PEAK FIELD OF AN ABRUPT JUNCTION: THE 2 V_T CORRECTION

1. Boundary-value problem and result

One dimension, thermal equilibrium, full ionisation, Boltzmann statistics, one permittivity ε.
Acceptors N_A fill x < 0, donors N_D fill x > 0.

Conventions: q > 0 is the elementary charge and V_T = kT/q. The zero of the potential ψ is chosen so that

  n = n_i exp(ψ/V_T),  p = n_i exp(−ψ/V_T).

Write F = dψ/dx. The electric field is −F, and E_max is its largest magnitude.

Poisson's equation:

  ψ'' = −(q/ε) r
  r = r_p(ψ) = p − n − N_A  for x < 0
  r = r_n(ψ) = p − n + N_D  for x > 0

ψ and ψ' are continuous at x = 0. Far away ψ tends to the neutral values ψ_p (left) and ψ_n (right), where r_p(ψ_p) = 0 and r_n(ψ_n) = 0:

  ψ_n = V_T asinh(N_D/2n_i),  ψ_p = −V_T asinh(N_A/2n_i),  V_bi = ψ_n − ψ_p.

Let S(ψ) = n + p = 2n_i cosh(ψ/V_T). Its bulk values follow from neutrality and np = n_i²:

  S_n = √(N_D² + 4n_i²),  S_p = √(N_A² + 4n_i²).

Let ψ₀ = ψ(0), S₀ = S(ψ₀) and N* = N_A N_D/(N_A + N_D).

Result:

  E_max² = (2q/ε) N* (V_bi − 2V_T + Δ)   (1)
  Δ = V_T [ S₀/N* − (S_n/N_D − 1) − (S_p/N_A − 1) ]   (2)

Δ is exponentially small when the junction plane is depleted (section 3). Dropping it leaves

  E_max² ≈ (2q/ε) [N_A N_D/(N_A + N_D)] (V_bi − 2V_T).   (3)

2. Where the peak sits

Both r_n and r_p decrease with ψ.

Suppose ψ exceeds ψ_n somewhere. Then it has a maximum above ψ_n at a finite x. There r < 0 on either side of the junction, so ψ'' > 0, which contradicts a maximum. If the maximum is at x = 0, then ψ'(0) = 0 and ψ'' > 0 just to the right make ψ rise there: again a contradiction. The mirrored argument excludes ψ < ψ_p. Hence

  ψ_p ≤ ψ ≤ ψ_n everywhere.

So r ≥ 0 for x > 0 and r ≤ 0 for x < 0. F therefore rises up to x = 0 and falls beyond it. Being monotone on each side while ψ tends to constants, F tends to 0 at both ends. Thus F ≥ 0 and E_max = F(0) = F₀.

3. Route 1: first integral of Poisson's equation

Step 1. Multiply Poisson's equation by ψ':

  d(F²/2)/dx = −(q/ε) r dψ/dx.

Step 2. Integrate over x > 0, where F goes from F₀ to 0:

  F₀² = (2q/ε) ∫ r_n dψ, from ψ₀ to ψ_n.

Boltzmann statistics give ∫ n dψ = V_T n and ∫ p dψ = −V_T p. With a = ψ_n − ψ₀,

  F₀² = (2q/ε) [ N_D a − V_T (S_n − S₀) ].   (4)

Step 3. Integrate over x < 0, where F goes from 0 to F₀. With b = ψ₀ − ψ_p,

  F₀² = (2q/ε) [ N_A b − V_T (S_p − S₀) ].   (5)

Step 4. Divide (4) by N_D and (5) by N_A, then add. Use a + b = V_bi and 1/N_D + 1/N_A = 1/N*:

  F₀²/N* = (2q/ε) [ V_bi − V_T S_n/N_D − V_T S_p/N_A + V_T S₀/N* ].   (6)

Since S_n/N_D = 1 + (S_n/N_D − 1), and likewise on the p side, (6) is (1) with (2). Each bulk majority population contributes one V_T.

Step 5. Size of Δ. Equate (4) and (5); S₀ cancels:

  a = [ N_A V_bi + V_T (S_n − S_p) ]/(N_A + N_D),  b = V_bi − a.   (7)

With n_n and p_p the bulk majority densities,

  S₀ = n_n exp(−a/V_T) + p_p exp(−b/V_T).   (8)

So Δ is known in closed form. For the bulk terms, √(1 + z) − 1 ≤ z/2 gives

  0 ≤ S_n/N_D − 1 ≤ 2n_i²/N_D²,  0 ≤ S_p/N_A − 1 ≤ 2n_i²/N_A²,

and n_i² = n_n p_p exp(−V_bi/V_T).

Hold N_A/N_D fixed and let V_bi/V_T → ∞. By (7), a/V_T and b/V_T both grow in proportion to V_bi/V_T, so every term of Δ/V_T vanishes exponentially. This proves (3).

The depletion condition is needed. Let N_A/N_D → ∞ with n_i/N_D → 0 and V_bi N_D/N_A → 0. Then b → V_T, so p(0)/N_A → 1/e and S₀/N* grows without bound. The junction plane is then not depleted, and (3) does not follow from (1).

4. Route 2: minimum of a convex functional

No first integral is taken here. The field comes from the equality case of an inequality.

Step 1. Define

  U_n(ψ) = qN_D (ψ_n − ψ) + qV_T [S(ψ) − S_n]  for x > 0
  U_p(ψ) = qN_A (ψ − ψ_p) + qV_T [S(ψ) − S_p]  for x < 0

Differentiation gives U_n' = −q r_n, U_p' = −q r_p and U'' = qS/V_T > 0 for both. Each U is convex with minimum value 0, at ψ_n and ψ_p respectively. Hence U ≥ 0.

Step 2. Define

  J[ψ] = ∫ [ εψ'²/2 + U(ψ) ] dx over all x, with U_p on the left and U_n on the right.

Trial profiles are continuous and piecewise smooth, tend to ψ_p and ψ_n at the ends, and have finite J.

The equilibrium profile is such a profile. First, ∫F² dx ≤ F₀ V_bi. Second, convexity gives U_n ≤ q r_n (ψ_n − ψ) ≤ q r_n V_bi, and ∫ r_n dx = εF₀/q is finite; the p side is alike.

Step 3. The equilibrium profile ψ minimises J. For a trial ψ + η,

  J[ψ + η] − J[ψ] = ∫ [εψ'η' + U'(ψ)η] dx + ∫ [εη'²/2 + U(ψ + η) − U(ψ) − U'(ψ)η] dx,

taken over −L < x < L with L → ∞. Integrating the first term by parts leaves ∫ (−εψ'' + U')η dx = ∫ (qr − qr)η dx = 0. The boundary terms cancel at x = 0 because ψ' and η are continuous, and vanish at the ends because ψ' and η do. The second integral is ≥ 0 by convexity.

Step 4. Complete the square on each side:

  εψ'²/2 + U = ½[√ε ψ' − √(2U)]² + ψ'√(2εU).

The last term integrates over ψ alone. A trial with ψ(0) = c, where ψ_p ≤ c ≤ ψ_n, therefore obeys J ≥ Γ(c), with

  Γ(c) = ∫ √(2εU_p) dψ from ψ_p to c + ∫ √(2εU_n) dψ from c to ψ_n.

Equality requires

  √ε ψ' = √(2U) on both sides.   (9)

This first-order equation, started from ψ(0) = c, has a solution that tends to the bulk values, because √U vanishes linearly there. The bound is thus reached for every c in the interval.

Step 5. Let c* minimise Γ, and let ψ be the equilibrium profile. By section 2, ψ(0) lies in the interval, so

  J[ψ] ≥ Γ(ψ(0)) ≥ Γ(c*) ≥ J[ψ].

The last inequality holds because Γ(c*) is the J of a trial profile. All members are equal. So ψ(0) minimises Γ, and ψ satisfies (9).

Step 6. Find the minimum:

  Γ'(c) = √(2ε) [ √U_p(c) − √U_n(c) ].

On the interval U_p rises from 0 and U_n falls to 0, so Γ' changes sign once, where U_p(c) = U_n(c). The terms in S(c) cancel, leaving a linear equation:

  c = [ N_D ψ_n + N_A ψ_p − V_T (S_n − S_p) ]/(N_A + N_D).   (10)

Step 7. At x = 0, (9) gives F₀² = 2U_n(c)/ε. Insert (10):

  N_D (ψ_n − c) − V_T S_n
  = N* V_bi + V_T [N_D (S_n − S_p) − (N_A + N_D) S_n]/(N_A + N_D)
  = N* V_bi − V_T (N_A S_n + N_D S_p)/(N_A + N_D)
  = N* [ V_bi − V_T S_n/N_D − V_T S_p/N_A ].

Adding V_T S(c) and multiplying by 2q/ε gives

  F₀² = (2q/ε) { N* [V_bi − V_T S_n/N_D − V_T S_p/N_A] + V_T S(c) },

which is (1) with (2), since S(c) = S₀. By (10) and S(ψ) = 2n_i cosh(ψ/V_T), S(c)/N* vanishes exponentially in the limit of fixed N_A/N_D and V_bi/V_T → ∞. The bulk terms do so because n_i/N_D and n_i/N_A vanish exponentially. Result (3) follows.

5. What each route assumes

Both routes:
– equilibrium, Boltzmann statistics, full ionisation;
– uniform doping on each side, an abrupt step, one ε, no interface charge;
– neutral bulk reached at both ends;
– section 2, which places the peak at x = 0;
– a depleted junction plane, for the step from (1) to (3).

Route 1:
– Poisson's equation holds at each point of the two sides;
– on each side the charge depends on x through ψ alone, so that r dψ can be integrated;
– F vanishes at both ends.
Convexity is not used in (4) to (6).

Route 2:
– the charge is the derivative of a potential function U;
– U is convex, which rests on n + p > 0;
– J is finite for the equilibrium profile;
– ψ(0) lies between the bulk potentials.
Poisson's equation enters through the proof that equilibrium minimises J, and through section 2.

The coefficient 2 in both routes rests on ∫ n dψ = V_T n and ∫ p dψ = −V_T p, that is, on Boltzmann statistics.

6. Model 4H-SiC junction at 600 K

Given: N_A = 10¹⁷ cm⁻³, N_D = 5 × 10¹⁶ cm⁻³, full ionisation.
Band gap: 3.26 eV (compiled value, Deguchi 2016, temperature not stated), assumed to hold at 600 K.
Assumed: relative permittivity 10 along the junction normal; effective densities of states N_c = 5 × 10¹⁹ cm⁻³ and N_v = 7 × 10¹⁹ cm⁻³ at this temperature.
The results below are those of this model.

  V_T = 51.7 mV
  n_i = √(N_c N_v) exp(−E_g/2kT) = 1.20 × 10⁶ cm⁻³
  V_bi = 2.564 V
  N* = 3.33 × 10¹⁶ cm⁻³
  a = 1.69 V,  b = 0.872 V
  S₀/N* = 1.42 × 10⁻⁷
  Δ = 7.36 × 10⁻⁹ V

S₀ is far below N*, so the plane is depleted and (3) applies.

  Without the correction: E_dep = √(2qN*V_bi/ε) = 1.759 × 10⁵ V/cm
  With 2V_T, from (3): 1.723 × 10⁵ V/cm
  With Δ kept, from (1): E_max = 1.723 × 10⁵ V/cm

The correction lowers the peak field by 2.04 per cent.

The peak field from (1) follows (3) while the two dopings are comparable, but rises above it, and finally above E_dep, when N_A is made much smaller or much larger than N_D. Plotted against N_A are the relative deviations of (1) and (3) from E_dep, with N_D = 5 × 10¹⁶ cm⁻³, T = 600 K and the other parameters of the model held fixed. The separation of the curves is the effect of Δ, which is no longer negligible once the junction plane is not depleted.

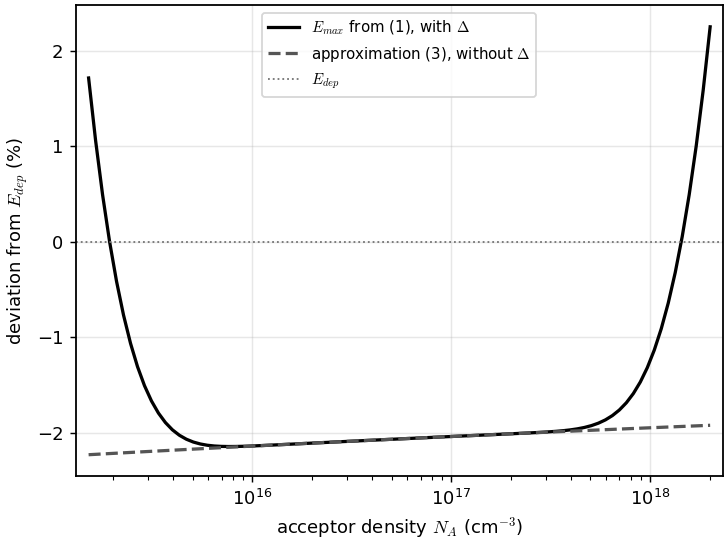

Consequence for a solver test: let the peak field of a discretised solution converge to that of this boundary-value problem. Its distance from E_dep then tends to 3580 V/cm, not to zero. Measured against (1), the error does tend to zero.